SATURATION POLARISATION AND STRAIN OF A RANDOMLY ORIENTED CERAMIC

Student: A ceramic has grains pointing every way. If a field aligns each grain as well as its crystal allows, why isn't the polarisation simply half the single-crystal value, the mean of |cos θ|?

Lecturer: That mean answers a narrower question. It holds when each domain can reverse its polarisation but cannot change its axis. If a domain may also move to another axis, it can do better. Let me fix the premises first.

Every grain is a crystal whose spontaneous polarisation has magnitude Ps and points along one of N directions, the variants, given by unit vectors p. The variants lie along cubic directions of the grain: six ⟨100⟩ for tetragonal, eight ⟨111⟩ for rhombohedral, twelve ⟨110⟩ for orthorhombic. The field has the same direction throughout the sample. Seen from the crystal axes of a grain, it points along a unit vector n = (x, y, z). Random orientation means that n, weighted by grain volume, is uniform on the unit sphere. I write ⟨…⟩ for the average over that sphere.

I count spontaneous polarisation and spontaneous strain, without the parts the field induces inside a domain. At saturation each grain is filled by the variant nearest the field, so P/Ps = ⟨max p·n⟩.

Student: Why one variant? A mixture of domains might project better.

Lecturer: Give the variants volume fractions f_i that are non-negative and add up to 1. The grain then contributes Σ f_i (p_i·n), a weighted mean of the numbers p_i·n. A weighted mean cannot exceed the largest of them. So the nearest variant gives an upper bound in each grain, and hence in the ceramic.

Student: And the strain?

Lecturer: Take the tetragonal case with c > a and put S = c/a − 1. Relative to a cube of edge a, a domain has the linear strain tensor S p⊗p. Its component along the field is S(p·n)². The same argument about weighted means bounds this by S max(p·n)².

Before poling, let the three axes be equally represented in each grain. The grain's strain along the field is then S(x² + y² + z²)/3 = S/3. The poling strain, referred to the edge a, is therefore at most

ε = S [⟨max(x², y², z²)⟩ − 1/3].

Student: Grains are glued together. Neighbours that want different strains will stress each other.

Lecturer: They will, so we need a premise about elasticity. Let the ceramic carry no external load and let all grains share one isotropic linear stiffness. Equilibrium without surface tractions makes the volume-averaged stress zero. With a common stiffness the averaged elastic strain is then zero too, and the average total strain equals the average spontaneous strain.

FIRST DERIVATION: INTEGRATION IN POLAR ANGLES

Student: Then start with my half.

Lecturer: For 180° switching the axis in each domain is fixed, and its angle to the field is random. The cosine u of a random direction with a fixed axis is uniform between −1 and 1. The domain picks the sign that makes the projection positive, so

P/Ps = ⟨|u|⟩ = ∫₀¹ u du = 1/2.

Student: Now let the tetragonal axes switch as well.

Lecturer: The projection is now the largest of |x|, |y| and |z|. The signs of the components split the sphere into 8 octants, and their order of size splits each octant into 6 triangles. All these triangles contribute equally. I keep the one with z ≥ x ≥ y ≥ 0, where the nearest variant is [001] and the projection is z.

Let θ be the angle from z and φ the azimuth from x towards y. The condition x ≥ y ≥ 0 gives 0 ≤ φ ≤ π/4. The condition z ≥ x gives cos θ ≥ sin θ cos φ, so θ runs from 0 to θₘ with tan θₘ = 1/cos φ. The prefactor of each average is 8·6/(4π) = 12/π.

Student: So the upper limit depends on φ. Does that leave an elementary integral?

Lecturer: Yes. The θ integral is

∫ cos θ sin θ dθ = ½ sin²θₘ = 1/[2(1 + cos²φ)].

Put t = tan φ. Then dφ/(1 + cos²φ) = dt/(2 + t²), and t runs from 0 to 1. Hence

P/Ps = (6/π) ∫₀¹ dt/(2 + t²)
     = (6/π)(1/√2) arctan(1/√2)
     = (3√2/π) arctan(1/√2)
     = 0.831.

Student: For the rhombohedral case I'd expect a worse integral, since the variants lie along body diagonals.

Lecturer: It is shorter. In each octant the nearest ⟨111⟩ variant has the same signs as n. Its projection is (|x| + |y| + |z|)/√3. Each of the three absolute values averages to 1/2, as we just found, so

P/Ps = (3/2)/√3 = √3/2 = 0.866.

Student: And orthorhombic? Now two components count and one doesn't.

Lecturer: The nearest ⟨110⟩ variant uses the two largest components. The projection is the sum of all three absolute values minus the smallest, divided by √2. So we need the mean of the smallest, which I call μ:

P/Ps = (3/2 − μ)/√2.

To find μ, let z be the smallest component and use the triangle x ≥ y ≥ z ≥ 0. Again 0 ≤ φ ≤ π/4. The condition z ≤ y now reads cot θ ≤ sin φ, so θ runs from θ₁ to π/2 with cot θ₁ = sin φ. The θ integral of cos θ sin θ is

½ cos²θ₁ = sin²φ/[2(1 + sin²φ)].

Write sin²φ/(1 + sin²φ) as 1 − 1/(1 + sin²φ). With t = tan φ, dφ/(1 + sin²φ) = dt/(1 + 2t²), and therefore

μ = (6/π)[π/4 − (1/√2) arctan √2]
  = 3/2 − (3√2/π) arctan √2.

The 3/2 cancels in the polarisation:

P/Ps = (3/π) arctan √2 = 0.912.

The threshold q is a projection on the field in units of Ps, and each curve gives the volume fraction whose projection exceeds it at saturation, for 180° reversal and for each full set of variants. The area under a curve is the mean projection, P/Ps. With all variants accessible, no grain projects less than 1/√3 in the tetragonal and rhombohedral cases, or less than 1/√2 in the orthorhombic case, whereas the curve for 180° reversal falls from the start.

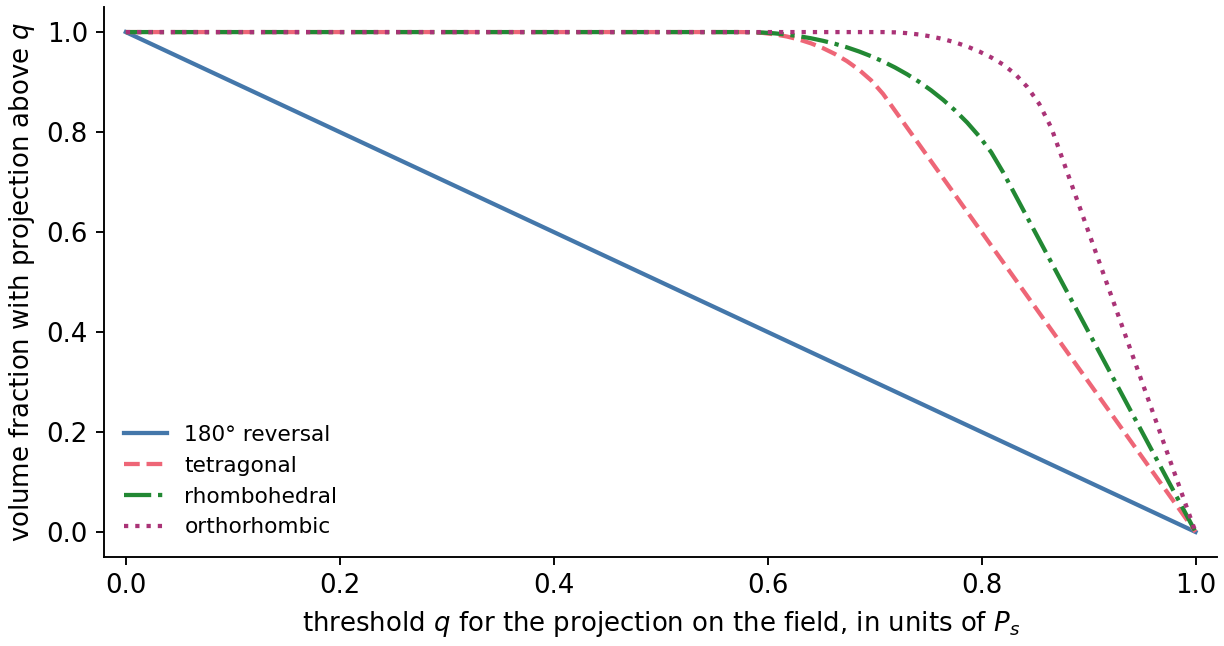

Student: For the tetragonal strain, can't I square the polarisation ratio and subtract 1/3?

Lecturer: No, because the mean of a square exceeds the square of the mean by the variance, and the projection varies from grain to grain. We need ⟨max(x², y², z²)⟩ itself. Return to the triangle z ≥ x ≥ y ≥ 0. The θ integral is

∫ cos²θ sin θ dθ = (1 − cos³θₘ)/3, with cos θₘ = cos φ/√(1 + cos²φ).

With the prefactor 12/π this gives

⟨max(x², y², z²)⟩ = (4/π)(π/4 − J) = 1 − 4J/π,
J = ∫ cos³φ/(1 + cos²φ)^(3/2) dφ, from 0 to π/4.

Put s = sin φ. Then 1 + cos²φ = 2 − s² and cos³φ dφ = (1 − s²) ds. Since 1 − s² = (2 − s²) − 1,

J = ∫ [(2 − s²)^(−1/2) − (2 − s²)^(−3/2)] ds, from 0 to 1/√2
  = [arcsin(s/√2) − s/(2√(2 − s²))] between these limits
  = π/6 − 1/(2√3).

Student: So the mean square is 1 − 2/3 + 2/(√3 π).

Lecturer: Yes, which is 1/3 + 2/(√3 π) = 0.701. Squaring the polarisation ratio would have given 0.691. Subtracting the 1/3 of the unpoled state leaves

ε = [2/(√3 π)] (c/a − 1) = 0.368 (c/a − 1).

SECOND DERIVATION: FROM AREAS TO EDGES

Student: The arctangents look like accidents of substitution. Is there a way to see where they come from?

Lecturer: They are lengths of arcs. Call the set of field directions nearest to a variant p its cell. The cells cover the sphere, and for each of our families they are congruent. The boundary between the cells of p and q satisfies p·n = q·n, a plane through the origin. So every edge of a cell is an arc of a great circle.

Now let f be a homogeneous harmonic polynomial of degree l. On the unit sphere its surface Laplacian is −l(l + 1) f. Integrate this over a cell and apply the divergence theorem on the sphere:

∫ f dΩ = −[1/(l(l + 1))] ∮ ν·∇f ds.

Here ν is the unit vector that is tangent to the sphere, perpendicular to the edge and directed out of the cell.

Student: But ν turns as you walk along the edge.

Lecturer: Not along a great circle. The vector must be perpendicular both to n and to the arc's tangent, and these two span the plane of the great circle. So ν is the constant normal of that plane. I write ν = −m, with m pointing into the cell.

For the polarisation take f = p·r, which has l = 1 and gradient p. If edge k has length α_k and inward normal m_k, then

∫ p·n dΩ = ½ Σ α_k (p·m_k).

With N congruent cells, each having K equivalent edges of length α,

P/Ps = N K α (p·m)/(8π).

Student: Test it on my half.

Lecturer: With p fixed up to its sign, N = 2 and each cell is a hemisphere. Its one edge is a full circle, α = 2π, and m = p. The formula gives 2·2π/(8π) = 1/2.

Student: Tetragonal next. Which edges?

Lecturer: The cell of p = [001] is the region z ≥ |x|, z ≥ |y|, with K = 4 edges. On the edge x = z write

n = cos ψ (1, 0, 1)/√2 + sin ψ (0, 1, 0).

The edge ends where |y| = x, at tan ψ = ±1/√2. Its length is α = 2 arctan(1/√2). The inward normal is m = (−1, 0, 1)/√2, so p·m = 1/√2. With N = 6,

P/Ps = 6·4·2 arctan(1/√2)/(8π√2) = (3√2/π) arctan(1/√2).

Student: So the arctangent is half an edge. And rhombohedral has none because its edges are quarter circles?

Lecturer: Yes. The cell of p = (1, 1, 1)/√3 is an octant, with K = 3, α = π/2, m along a cube axis and p·m = 1/√3. With N = 8,

P/Ps = 8·3·(π/2)/(8π√3) = √3/2.

For orthorhombic, the cell of p = (1, 1, 0)/√2 is the region where x and y are non-negative and |z| exceeds neither of them. Its four edges lie on y = ±z and x = ±z. The edge on y = z runs from (1, 0, 0) to (1, 1, 1)/√3, so α = arctan √2. Its inward normal is m = (0, 1, −1)/√2, which gives p·m = 1/2. With N = 12 and K = 4,

P/Ps = 12·4·arctan √2/(2·8π) = (3/π) arctan √2.

Student: The strain contains a square, and the square of p·r isn't harmonic.

Lecturer: Subtracting a third makes it so. The Laplacian of (p·r)² is 2, and that of r²/3 is also 2. So f = (p·r)² − r²/3 is harmonic with l = 2, and on the sphere it equals (p·n)² − 1/3. Its average over all cells is the bracket in the poling strain.

The gradient is 2(p·r)p − 2r/3. The second part drops out because ν is perpendicular to n. What remains is

∫ [(p·n)² − 1/3] dΩ = (1/3) Σ (p·m_k) ∫ p·n ds, with each line integral taken along edge k.

On the tetragonal edge p·n = z = cos ψ/√2. At its ends sin ψ = ±1/√3, so the line integral is 2/(√2 √3) = √(2/3). The four edges together give

(1/3)·4·(1/√2)·√(2/3) = 4/(3√3).

Six cells divided by the full solid angle 4π then yield

ε/S = (6/(4π))·4/(3√3) = 2/(√3 π).

Student: What does this formula say about 180° switching?

Lecturer: The edge of a hemisphere has p·n = 0, so the integral vanishes. Reversal gives no poling strain here, in agreement with S p⊗p being unchanged when p changes sign.

PbTiO₃

Student: Put in a material.

Lecturer: For tetragonal PbTiO₃ at 300 K the compiled lattice constants, as listed by Wikipedia, are a = 3.904 Å and c = 4.152 Å. Their ratio is c/a = 1.064. If the ceramic meets our premises, P/Ps is at most 0.831, and the poling strain referred to a is at most 2.33 percent.

Student: My gauge starts from the unpoled ceramic, not from an imaginary cube of edge a.

Lecturer: Then convert the reference. In units of the cube's length, the unpoled sample has length 1 + S/3, and poling adds at most 2S/(√3 π). The bound relative to the unpoled length is

[2S/(√3 π)]/(1 + S/3) = 2.29 percent.

It is smaller than the first figure because S is positive.

Student: How much of the material must change its axis to get there?

Lecturer: In the unpoled state each of the three axes holds one third of every grain. The nearest axis therefore already holds one third of the volume, and the other two thirds must move to it.

WHAT EACH ROUTE ASSUMES

Student: If both routes share the premises, what does their agreement test?

Lecturer: It tests the geometry and the integration. The shared physical premises are these:

• Grain orientations are uniform by volume, and the field has one direction.
• Every variant in the stated set is accessible, and the nearest one fills the grain.
• Ps and the spontaneous strain tensor have fixed magnitudes, and field-induced parts are left out.
• For the strain, c > a, the unpoled axes are equally populated, linear strains are averaged, and the unloaded ceramic has one isotropic linear stiffness.

For 180° switching the second premise is replaced by a fixed axis in each domain, randomly oriented to the field.

The first route assumes in addition that cubic symmetry makes the triangles equivalent, so that one of them represents the sphere. It integrates over the interior of that triangle and needs explicit limits for θ and φ.

The second route assumes that the cells are bounded by great circles and that the integrand is a harmonic of a single degree: l = 1 for polarisation, l = 2 for strain. It uses the congruence of the cells to multiply one result by N. It needs the edges and their normals, and no integral over the interior.

Student: So an error in the limits of the first route would not carry over to the second.

Lecturer: Right. The results on which both agree are:

Switching allowed              P/Ps
180° reversal                  1/2
All tetragonal variants        (3√2/π) arctan(1/√2) = 0.831
All rhombohedral variants      √3/2 = 0.866
All orthorhombic variants      (3/π) arctan √2 = 0.912

Tetragonal poling strain, referred to a: at most [2/(√3 π)](c/a − 1) = 0.368 (c/a − 1).